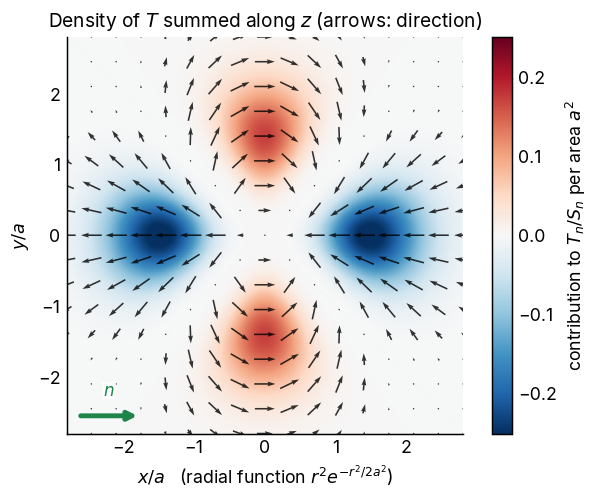

**Exercise**

A 3d⁹ ion has one hole in a real $x^2-y^2$ orbital, modelled here with a Gaussian-type radial function. The 3d spin–orbit coupling is neglected. The electron spin is saturated along the unit vector $\mathbf n$, with projection $S_n$. The spin sum rule at the L$_{2,3}$ edges then returns

$$S_{\rm eff}=S_n+\tfrac72T_n,\qquad \frac{T_n}{S_n}=\left\langle 1-3(\mathbf n\cdot\hat{\mathbf r})^2\right\rangle ,$$

where $\hat{\mathbf r}$ is the direction from the nucleus and the average runs over the hole density. The map shows where $T_n$ comes from when $\mathbf n$ lies along $x$. Its colour scale ends at $-0.25$; the value at $(1.4a,\,0)$ is $-0.26$.

Now turn the spin to $z$ and leave the orbital in place. The map is still summed along $z$.

1. What value does the point $(1.4a,\,0)$ take in the new map? Use the figure, without evaluating an integral.
2. The hole density summed along $z$ is greatest at this distance from the centre. Take this column as representative of the orbital and estimate $S_{\rm eff}/S_n$ for the new spin direction.

**Solution**

**1.** At any point in space, the factors for spins along $x$, $y$ and $z$ add up to

$$3-3(\hat x^2+\hat y^2+\hat z^2)=0 .$$

The three maps therefore cancel point by point, and two of them give the third.

The map for a spin along $y$ is already on the page. A quarter turn leaves the hole density unchanged, so it is the drawn map turned by 90°. It puts the centre of a red lobe at $(1.4a,\,0)$, and the colour bar gives about $+0.17$ there. Hence the spin along $z$ gives

$$-(-0.26+0.17)=+0.09 .$$

By the same symmetry, all four lobe centres take this value. The blue lobes have turned pale red.

**2.** To turn this value into an average, divide by the hole density in the column. The red lobe supplies that too. On the line $x=0$, the drawn factor $1-3\hat x^2$ equals 1 at every height, so the colour there is the summed density itself, 0.17. The column at $(1.4a,\,0)$ holds the same density. Thus

$$\frac{T_n}{S_n}\approx\frac{0.09}{0.17}\approx0.53,\qquad
\frac{S_{\rm eff}}{S_n}\approx1+3.5\times0.53\approx2.9 .$$

An error of 0.01 in reading the red lobe moves the result between about 2.6 and 3.2. The average over the whole orbital has $\langle\hat z^2\rangle=\tfrac17$, which gives $T_n/S_n=\tfrac47$ and exactly $S_{\rm eff}=3S_n$.

The cancellation also fixes the in-plane result. Spins along $x$ and $y$ have equal totals, so each must carry $-\tfrac27$, and $S_{\rm eff}=S_n(1-1)=0$. The mean over the three directions is $S_n$: the anisotropic term redistributes the signal among them without changing its sum.